\textbf{Student.} The claim is that a film whose surface advances along its own normal roughens with two exponents, $\alpha$ for the height and $z$ for the time, tied by $\alpha+z=2$. The growth speed, the smoothing and the noise are all absent from that relation. From which premises can it follow?

\textbf{Lecturer.} From four premises on the dynamics and two on the behaviour at long times. The substrate is flat and infinite, with $d$ dimensions and position vector $\mathbf{x}$. A film has $d=2$, but I keep $d$ general so that $d=1$ can serve as a test. The vertical coordinate is $y$, the operator $\nabla$ acts on $\mathbf{x}$, and angle brackets denote the average over the noise. The premises on the dynamics are these.

\begin{description}
\item[P1.] The surface is a single-valued height $y=s(\mathbf{x},t)$, without overhangs.
\item[P2.] Deposition moves every surface element along its outward normal at the same speed $v>0$. In a model of chemical vapour deposition this means that the surface reaction incorporates atoms at a rate $j$ per unit of true surface area, independent of position and orientation. If each atom adds a volume $\Omega$, then $v=\Omega j$.
\item[P3.] Local smoothing and noise add $\nu\nabla^2 s+\eta$ to the vertical growth rate, with $\nu>0$. The noise $\eta$ is Gaussian, has zero mean and is white in time.
\item[P4.] Slopes are small, and the deposition term is kept through second order in the slope. The resulting equation has a unique solution for each initial surface and each realisation of the noise.
\end{description}

The noise has strength $D$ and covariance
\begin{equation}\label{eq:noise}
\langle\eta(\mathbf{x},t)\,\eta(\mathbf{x}',t')\rangle
=2D\,R(\mathbf{x}-\mathbf{x}')\,\delta(t-t'),
\qquad
R(\mathbf{x})=\frac{e^{-|\mathbf{x}|^2/4\ell^2}}{(4\pi\ell^2)^{d/2}} .
\end{equation}

\textbf{Student.} White noise should have a delta function in space as well. Why does yours have a range $\ell$?

\textbf{Lecturer.} The function $R$ integrates to one, and its Fourier transform is $e^{-k^2\ell^2}$. That tends to one for $k\ell\to0$, so the noise is white at long wavelengths. I keep $\ell$ finite because we shall find that for $d=2$ even the linear equation gives a width that diverges as $\ell\to0$. The exponent identity will not contain $\ell$.

\subsection*{The slope term}

\textbf{Student.} A speed that is the same everywhere looks as linear as anything can be. Where does a nonlinear term come from?

\textbf{Lecturer.} From measuring the height vertically while the motion is along the normal. Write $N=\sqrt{1+|\nabla s|^2}$. The outward unit normal has horizontal part $-\nabla s/N$ and vertical part $1/N$. Under P2 alone, a point carried by the surface moves according to
\begin{equation}\label{eq:point}
\frac{d\mathbf{x}}{dt}=-\frac{v\,\nabla s}{N},
\qquad
\frac{dy}{dt}=\frac{v}{N}.
\end{equation}
The point stays on the surface, so the chain rule gives $dy/dt=\partial_t s+\nabla s\cdot d\mathbf{x}/dt$. Solving for $\partial_t s$,
\begin{equation}\label{eq:normal}
\partial_t s=\frac{v}{N}+\frac{v\,|\nabla s|^2}{N}=v\sqrt{1+|\nabla s|^2}.
\end{equation}
The same factor follows from counting atoms: a patch of substrate lies under a true area larger by the factor $N$, and so collects $N$ times as much material.

Now let $p=|\nabla s|$. Expanding the square on the right verifies the identity
\begin{equation}\label{eq:remainder}
1+\frac{p^2}{2}-\sqrt{1+p^2}=\frac12\left(\sqrt{1+p^2}-1\right)^2 .
\end{equation}
The right side is not negative, so $\sqrt{1+p^2}-1\le p^2/2$, and inserting this bound shows that the right side is at most $p^4/8$. Replacing $v\sqrt{1+p^2}$ by $v+vp^2/2$, as P4 prescribes, therefore changes the rate by at most $vp^4/8$. That is a fraction $p^2/4$ of the slope term we keep.

Remove the uniform advance by writing $h=s-vt$, and add the two terms of P3. The result is the Kardar--Parisi--Zhang (KPZ) equation,
\begin{equation}\label{eq:kpz}
\partial_t h=\nu\nabla^2h+\frac{\lambda}{2}\,|\nabla h|^2+\eta,
\qquad \lambda=v .
\end{equation}
The separate letter $\lambda$ lets us switch the slope term off later as a test.

\textbf{Student.} If slopes are small enough to drop the fourth power, why not drop the square too?

\textbf{Lecturer.} Because the constant $v$ has been removed, and the square now competes with the smoothing term. For a bump of height $A$ and lateral size $L$, the slope term is of order $\lambda A^2/L^2$ and the smoothing term is of order $\nu A/L^2$. Their ratio is of order $\lambda A/\nu$, whatever the value of $L$. A bump can be wide enough to have a small slope and still be high enough for that ratio to exceed one.

\subsection*{What the exponents mean}

\textbf{Student.} You have not yet defined $\alpha$ or $z$. What does it mean for this surface to scale?

\textbf{Lecturer.} Let $h_{\mathbf{u}}(\mathbf{x},t)$ be the solution of \eqref{eq:kpz} that starts from the plane $\mathbf{u}\cdot\mathbf{x}$, so that $h_0$ starts flat. Choose a dimensionless factor $b>1$. Shrink lateral distances by $b$, times by $b^z$ and heights by $b^\alpha$, after subtracting a uniform drift at some speed $V$:
\begin{equation}\label{eq:rescale}
H_b^{\mathbf{U}}(\mathbf{X},T)
=b^{-\alpha}\left[h_{\mathbf{u}}(b\mathbf{X},b^zT)-Vb^zT\right],
\qquad
\mathbf{u}=b^{\alpha-1}\mathbf{U}.
\end{equation}
A slope is a height divided by a distance, which accounts for the factor $b^{\alpha-1}$. With it, the rescaled surface starts from the same plane $\mathbf{U}\cdot\mathbf{X}$ for every $b$. The two remaining premises define what I call the rough scaling phase of \eqref{eq:kpz}.

\begin{description}
\item[P5.] There are constants $V$, $z>0$ and $0<\alpha<1$ such that, for fixed $\mathbf{U}$ and $T>0$, the means and covariances of $H_b^{\mathbf{U}}$ tend to finite limits as $b\to\infty$. For $\mathbf{U}=0$ the covariance converges uniformly in the distance between the two points, to a function that is positive at zero distance and falls continuously and strictly towards zero.
\item[P6.] The dependence of growth on tilt survives in that limit: for some $\mathbf{U}$ and $T$, the difference
\begin{equation}\label{eq:delta}
\Delta_b=\langle H_b^{\mathbf{U}}(0,T)\rangle-\langle H_b^{0}(0,T)\rangle
\end{equation}
has a limit other than zero.
\end{description}

The exponent $\alpha$ is the roughness exponent and $z$ is the dynamic exponent.

\textbf{Student.} Those are statements about a rescaled field. How do they determine the roughness of the film itself?

\textbf{Lecturer.} Let $C(r,t)$ be the covariance of $h_0$ at two points a distance $r$ apart at time $t$. Define the width $W$ by $W^2=C(0,t)$, and the correlation length $\xi$ as the smallest distance at which $C$ has fallen to $W^2/2$. Subtracting $Vt$ does not affect a covariance. At a fixed reference time $T=t_0$, P5 therefore says that $b^{-2\alpha}C(bX,b^zt_0)$ tends to a function $C_*(X)$. We are free to choose $b=(t/t_0)^{1/z}$, and then
\begin{equation}\label{eq:cov}
C(r,t)\simeq\left(\frac{t}{t_0}\right)^{2\alpha/z}
C_*\!\left(r\left(\frac{t_0}{t}\right)^{1/z}\right),
\end{equation}
where $\simeq$ denotes the leading behaviour as $t\to\infty$ at a fixed argument of $C_*$. Setting $r=0$ gives the width. Setting the argument of $C_*$ equal to the distance $\xi_0$ at which $C_*$ has halved gives the correlation length. With $W_0^2=C_*(0)$,
\begin{equation}\label{eq:laws}
W\simeq W_0\left(\frac{t}{t_0}\right)^{\beta},
\qquad
\xi\simeq\xi_0\left(\frac{t}{t_0}\right)^{1/z},
\qquad
\beta=\frac{\alpha}{z}.
\end{equation}
This defines the growth exponent $\beta$. Eliminating the time gives $W\propto\xi^\alpha$. So far $\alpha$ and $z$ are two independent numbers.

\textbf{Student.} Then I can finish by substituting \eqref{eq:rescale} into the equation and demanding that nothing change.

\textbf{Lecturer.} Carry out the substitution. The time derivative of $h$ brings a factor $b^{\alpha-z}$, the Laplacian $b^{\alpha-2}$ and the squared gradient $b^{2\alpha-2}$. Multiplying through by $b^{z-\alpha}$ and dropping the labels on $H$,
\begin{equation}\label{eq:scaled}
\partial_T H=\nu\,b^{z-2}\,\nabla_X^2H
+\frac{\lambda}{2}\,b^{\alpha+z-2}\,|\nabla_XH|^2
+\eta_b-b^{z-\alpha}V,
\end{equation}
where $\eta_b=b^{z-\alpha}\eta(b\mathbf{X},b^zT)$. We have $\delta(b^zT)=b^{-z}\delta(T)$, and $R(b\mathbf{X})$ is $b^{-d}$ times a normalised Gaussian of range $\ell/b$. The new noise thus has the form \eqref{eq:noise}, with range $\ell/b$ and strength $Db^{z-2\alpha-d}$.

\textbf{Student.} Keeping the smoothing coefficient fixed needs $z=2$. Keeping the slope coefficient fixed then needs $\alpha=0$, which contradicts P5. I cannot hold all three coefficients fixed, so what entitles you to hold the one that gives the answer you want?

\textbf{Lecturer.} Nothing in \eqref{eq:scaled} does. P5 asks that moments of the solution converge, and it makes no demand on the coefficients of the equation. The rescaled equation changes with $b$ in any case, since the range of its noise shrinks. To single out the slope coefficient we need a moment of the solution that can be calculated in closed form and that contains this coefficient and no other. Tilt invariance supplies one.

\subsection*{Tilt invariance}

\textbf{Student.} Do you mean that isotropic growth is unchanged by a rotation? You gave that up when you truncated the square root.

\textbf{Lecturer.} The truncated equation has a symmetry of its own, which we can verify directly. Equation \eqref{eq:point} suggests its form. On a plane of small slope $\mathbf{u}$, surface points move sideways with velocity $-v\mathbf{u}$, to first order in the slope. By \eqref{eq:kpz} without noise, the plane also rises faster than a level one by $\lambda|\mathbf{u}|^2/2$. So take the flat-start solution $h_0$, and define
\begin{equation}\label{eq:tilt}
\tilde h(\mathbf{x},t)=h_0(\mathbf{x}+\lambda\mathbf{u}t,\,t)
+\mathbf{u}\cdot\mathbf{x}+\frac{\lambda}{2}|\mathbf{u}|^2t .
\end{equation}
With the derivatives of $h_0$ evaluated at the shifted point $\mathbf{x}+\lambda\mathbf{u}t$, the chain rule gives
\begin{equation}\label{eq:dt}
\partial_t\tilde h=\partial_th_0+\lambda\,\mathbf{u}\cdot\nabla h_0
+\frac{\lambda}{2}|\mathbf{u}|^2 .
\end{equation}
In space we have $\nabla\tilde h=\nabla h_0+\mathbf{u}$ and $\nabla^2\tilde h=\nabla^2h_0$, so that
\begin{equation}\label{eq:grad}
\frac{\lambda}{2}|\nabla\tilde h|^2=\frac{\lambda}{2}|\nabla h_0|^2
+\lambda\,\mathbf{u}\cdot\nabla h_0+\frac{\lambda}{2}|\mathbf{u}|^2 .
\end{equation}
The last two terms of \eqref{eq:dt} and \eqref{eq:grad} are identical and cancel on subtraction. Since $h_0$ satisfies \eqref{eq:kpz},
\begin{equation}\label{eq:tilted}
\partial_t\tilde h-\nu\nabla^2\tilde h-\frac{\lambda}{2}|\nabla\tilde h|^2
=\eta(\mathbf{x}+\lambda\mathbf{u}t,\,t)\equiv\tilde\eta(\mathbf{x},t).
\end{equation}
No expansion in $\mathbf{u}$ was made in this check. The cancellation requires the $\lambda$ in the shift to equal the $\lambda$ in the equation, and it places no condition on $\nu$ or $D$.

\textbf{Student.} But the right side has changed. The noise now slides across the substrate, so this is a different equation.

\textbf{Lecturer.} It is a different realisation of noise with the same statistics. The field $\tilde\eta$ is Gaussian with zero mean, so its covariance determines its distribution. From \eqref{eq:noise},
\begin{equation}\label{eq:slide}
\langle\tilde\eta(\mathbf{x},t)\,\tilde\eta(\mathbf{x}',t')\rangle
=2D\,R\bigl(\mathbf{x}-\mathbf{x}'+\lambda\mathbf{u}(t-t')\bigr)\,\delta(t-t').
\end{equation}
The delta function sets $t=t'$ in the argument of $R$, the shift disappears, and we recover \eqref{eq:noise}. This is the step that uses whiteness in time. With a kernel of finite duration in place of the delta function, the shift would remain and the two covariances would differ.

At $t=0$ the function $\tilde h$ is the plane $\mathbf{u}\cdot\mathbf{x}$. It thus has the initial surface of $h_{\mathbf{u}}$ and obeys the same equation with identically distributed noise. By the uniqueness in P4, $\tilde h$ and $h_{\mathbf{u}}$ have the same distribution.

\textbf{Student.} Which moment can you calculate from that?

\textbf{Lecturer.} The change of the mean height with tilt. The flat initial surface and the noise statistics are invariant under translations, so $\langle h_0(\mathbf{x},t)\rangle$ does not depend on $\mathbf{x}$. Average \eqref{eq:tilt} at $\mathbf{x}=0$. The sideways shift drops out of the average, leaving
\begin{equation}\label{eq:response}
\langle h_{\mathbf{u}}(0,t)\rangle-\langle h_0(0,t)\rangle
=\frac{\lambda}{2}|\mathbf{u}|^2t .
\end{equation}
This holds at every time and for every $\nu$, $D$ and $\ell$.

\textbf{Student.} That is suspicious. A rough surface has slopes of its own, and these also speed up the growth. How can the noise be missing?

\textbf{Lecturer.} It is present in each of the two means, and it cancels in their difference. Average the equation for $\tilde h$. The Laplacian of the mean height vanishes, and so does the mean noise. The cross term in \eqref{eq:grad} vanishes because $\langle\nabla h_0\rangle=0$. What remains is
\begin{equation}\label{eq:rate}
\partial_t\langle h_{\mathbf{u}}\rangle
=\frac{\lambda}{2}\langle|\nabla h_0|^2\rangle+\frac{\lambda}{2}|\mathbf{u}|^2 .
\end{equation}
The first term is the speeding up that you describe. It depends on the noise and the smoothing, but the symmetry makes it the same for every tilt. However rough the surface has become, the coefficient of $|\mathbf{u}|^2$ in its mean growth rate is still $\lambda/2=v/2$.

\subsection*{The exponent identity}

\textbf{Student.} And how does a statement about mean heights restrict the exponents?

\textbf{Lecturer.} Insert \eqref{eq:response} into the definition \eqref{eq:delta}, with $\mathbf{u}=b^{\alpha-1}\mathbf{U}$ and $t=b^zT$. The drift $V$ cancels, and
\begin{equation}\label{eq:key}
\Delta_b=b^{-\alpha}\,\frac{\lambda}{2}\,b^{2\alpha-2}|\mathbf{U}|^2\,b^zT
=\frac{\lambda}{2}|\mathbf{U}|^2\,T\;b^{\alpha+z-2}.
\end{equation}
The power of $b$ is the one in \eqref{eq:scaled}, but it now multiplies a difference of moments, to which our premises apply. We have $\lambda=v>0$ by P2. If $\alpha+z>2$, then $\Delta_b$ diverges for any nonzero $\mathbf{U}$, whereas P5 makes it the difference of two convergent quantities. If $\alpha+z<2$, then $\Delta_b$ tends to zero for all $\mathbf{U}$ and $T$, contrary to P6. Hence
\begin{equation}\label{eq:identity}
\alpha+z=2 .
\end{equation}
Putting $z=2-\alpha$ into \eqref{eq:laws} gives the growth exponent and the exponent of the correlation length:
\begin{equation}\label{eq:beta}
\beta=\frac{\alpha}{2-\alpha},
\qquad
\frac1z=\frac{1}{2-\alpha}=\frac{1+\beta}{2}.
\end{equation}
One exponent determines the other two. The range $0<\alpha<1$ corresponds to $1<z<2$, so the correlation length grows faster than $t^{1/2}$ and more slowly than $t$.

\textbf{Student.} I think you have hidden the answer in P6. You assumed that the tilt response stays finite and nonzero, and then concluded that its exponent is zero.

\textbf{Lecturer.} P6 is a real premise. Without it the argument gives the inequality $\alpha+z\le2$, and nothing above proves that \eqref{eq:kpz} satisfies P5 or P6. But these premises do not say which combination of exponents must vanish. Suppose the coefficient of $|\mathbf{u}|^2t$ in the mean response had varied with the scale as $b^\kappa$. The same premises would then give $\alpha+z+\kappa=2$. The content of tilt invariance is equation \eqref{eq:response}, which shows that $\kappa=0$.

\textbf{Student.} Can you express the identity through the width and the correlation length, without the rescaled field?

\textbf{Lecturer.} Define the slope of the roughness as $W/\xi$. By \eqref{eq:response}, a surface given that tilt from the start would gain an extra mean height $\lambda(W/\xi)^2t/2$ in the time $t$. Divide this by the width itself and use \eqref{eq:laws}:
\begin{equation}\label{eq:Gamma}
\Gamma=\frac{\lambda\,t\,W}{2\,\xi^2}\;\propto\;t^{\,1+\beta-2/z}=t^{\,(\alpha+z-2)/z}.
\end{equation}
The identity says that $\Gamma$ tends to a constant. The extra height produced by a tilt equal to the slope of the roughness keeps a fixed proportion to the roughness. The sideways shift in \eqref{eq:tilt} for that tilt is $\lambda(W/\xi)t$, and its ratio to $\xi$ is $2\Gamma$, so it likewise keeps a fixed proportion to the correlation length.

\subsection*{Two checks}

\textbf{Student.} The value of $\lambda$ has dropped out of the identity. Should the identity then hold for $\lambda=0$ as well?

\textbf{Lecturer.} For $\lambda=0$ the right side of \eqref{eq:key} vanishes whatever the exponents are, so the argument imposes nothing. We can solve that case and see. Use the transform $\hat h(\mathbf{k},t)=\int h\,e^{-i\mathbf{k}\cdot\mathbf{x}}\,d^dx$, and define the spectrum $S$ by
\begin{equation}\label{eq:spectrum}
\langle\hat h(\mathbf{k},t)\,\hat h(\mathbf{k}',t)\rangle
=(2\pi)^d\,\delta(\mathbf{k}+\mathbf{k}')\,S(k,t).
\end{equation}
Each mode obeys $\partial_t\hat h=-\nu k^2\hat h+\hat\eta$. From a flat start, $\hat h$ is the integral of $e^{-\nu k^2(t-t')}\hat\eta(\mathbf{k},t')$ over $0<t'<t$. With \eqref{eq:noise} this gives
\begin{equation}\label{eq:S}
S(k,t)=2D\,e^{-k^2\ell^2}\int_0^te^{-2\nu k^2(t-t')}\,dt'
=\frac{D\,e^{-k^2\ell^2}}{\nu k^2}\left(1-e^{-2\nu k^2t}\right).
\end{equation}
Time enters through $\nu k^2t$, so lengths scale as $t^{1/2}$ and $z=2$. The squared width is the integral of $S$ with the measure $d^dk/(2\pi)^d$. Its time derivative is a Gaussian integral,
\begin{equation}\label{eq:dW}
\frac{dW^2}{dt}=2D\int\frac{d^dk}{(2\pi)^d}\,e^{-k^2(\ell^2+2\nu t)}
=\frac{2D}{[4\pi(\ell^2+2\nu t)]^{d/2}} .
\end{equation}
Integrating from $W=0$ at $t=0$,
\begin{equation}\label{eq:linear}
W^2=
\begin{cases}
\dfrac{D}{\nu\sqrt{\pi}}\left(\sqrt{\ell^2+2\nu t}-\ell\right), & d=1,\\[2ex]
\dfrac{D}{4\pi\nu}\,\ln\!\left(1+\dfrac{2\nu t}{\ell^2}\right), & d=2.
\end{cases}
\end{equation}
For $d=1$ we read off $\beta=1/4$, hence $\alpha=z\beta=1/2$ and $\alpha+z=5/2$. The linear equation therefore violates the identity. Since $5/2$ also violates the inequality $\alpha+z\le2$, these exponents cannot satisfy P5 once $\lambda$ is different from zero, however small it is.

For $d=2$ the squared width grows logarithmically, and it diverges as $\ell\to0$, which is why I kept $\ell$ finite. A logarithm grows more slowly than any positive power, so the linear equation has no scaling phase with $\alpha>0$ in two dimensions. If a two-dimensional film obeying \eqref{eq:kpz} satisfies P5, it owes its power-law roughness to the slope term.

\textbf{Student.} My other doubt concerns the truncation. The width grows without bound. Does the tilt you used in \eqref{eq:key} not become too steep for P4?

\textbf{Lecturer.} The tilt is $b^{\alpha-1}\mathbf{U}$, and it decreases with $b$ because $\alpha<1$. For a plane of slope $\mathbf{u}$, the bound that follows from \eqref{eq:remainder} limits the height error after a time $t$ to $v|\mathbf{u}|^4t/8$. In rescaled units this is
\begin{equation}\label{eq:quartic}
b^{-\alpha}\,\frac{v}{8}\,b^{4\alpha-4}|\mathbf{U}|^4\,b^zT
=\frac{v}{8}|\mathbf{U}|^4\,T\;b^{2\alpha-2},
\end{equation}
where I used \eqref{eq:identity}. It tends to zero while $\Delta_b$ stays fixed. The slope of the roughness decreases too, as $W/\xi\propto t^{(\alpha-1)/z}$. These estimates concern the long scales. The smallness of the local slopes on the scale $\ell$ remains a premise.

The range of validity of \eqref{eq:identity} and \eqref{eq:beta} is thus the list we used. The surface is single-valued, lies on an infinite substrate and grows along its normal at a uniform nonzero speed. Its slopes are small, its smoothing is local, and its noise is Gaussian, of short range and white in time. The exponents are those of the long-time limit in the rough scaling phase defined by P5 and P6.

\subsection*{A two-dimensional film}

\textbf{Student.} The identity is one relation between two unknowns, so it cannot give me $\alpha$. What does it predict once $\alpha$ is supplied?

\textbf{Lecturer.} Take a model film with $d=2$ in the rough scaling phase, with an assumed roughness exponent $\alpha=0.39$. Equations \eqref{eq:identity} and \eqref{eq:beta} give
\begin{equation}\label{eq:numbers}
z=1.61,
\qquad
\beta=0.242,
\qquad
\frac1z=0.621.
\end{equation}
Doubling the width then takes a growth time longer by the factor $2^{1/\beta}=17.5$. Since $d\beta/d\alpha=2/(2-\alpha)^2=0.772$, an assumed uncertainty of $0.01$ in $\alpha$ carries over, to first order, into one of $0.008$ in $\beta$.

The identity does not fix the amplitudes, so they are further assumed parameters of the model. Assume a normal speed $v=1$~nm/s, and at $t_0=100$~s a width $W_0=1$~nm and a correlation length $\xi_0=10$~nm. Assume also that the power laws \eqref{eq:laws} hold from $t_0$ onwards. Continue the deposition to $t_1=900$~s, so that the nominal thickness $vt$ rises from $100$~nm to $900$~nm. The model film then has
\begin{equation}\label{eq:later}
W(t_1)=1.70~\mathrm{nm},
\qquad
\xi(t_1)=39.1~\mathrm{nm}.
\end{equation}
Its width has grown, while the slope $W/\xi$ has fallen from $0.100$ to $0.043$. For a plane with the larger of these two slopes, the term dropped in P4 is at most $0.25$ per cent of the slope term kept.

\textbf{Student.} Does the balance in \eqref{eq:Gamma} show in those numbers, and would it be lost if I kept the value $z=2$ of pure smoothing?

\textbf{Lecturer.} At $t_0$ the extra height $v(W/\xi)^2t/2$ is $0.500$~nm, which gives $\Gamma=0.500$. At $t_1$ it is $0.851$~nm, and division by the new width gives $\Gamma=0.500$ again. With the same $\alpha$ but $z=2$, equation \eqref{eq:Gamma} would make $\Gamma$ grow as $t^{\alpha/2}$, by a factor $1.53$ over this interval and without bound afterwards, which P5 forbids. For the model film with $\alpha=0.39$, the ratio stays constant when $z=1.61$, and the width then grows with the exponent $\beta=0.242$.

Only the curve with $z=2-\alpha$ stays level, at $\Gamma=0.500$, when $\Gamma$ is plotted against the growth time for three values of $z$, with $\alpha=0.39$ and the same $v$, $W_0$ and $\xi_0$ at $t_0=100$ s. For $z=2$ the extra height produced by the tilt outgrows the roughness. For a value that is too small, here $z=2-2\alpha=1.22$, the ratio falls towards zero and the dependence on tilt is lost, contrary to P6.

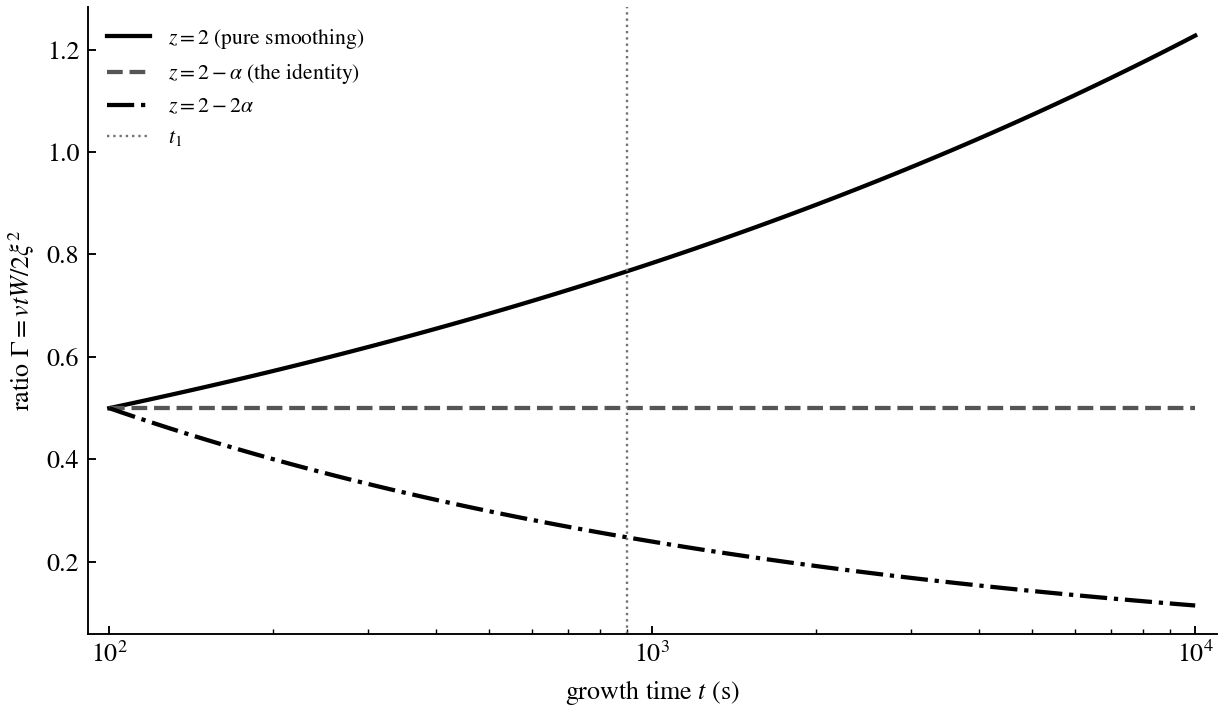

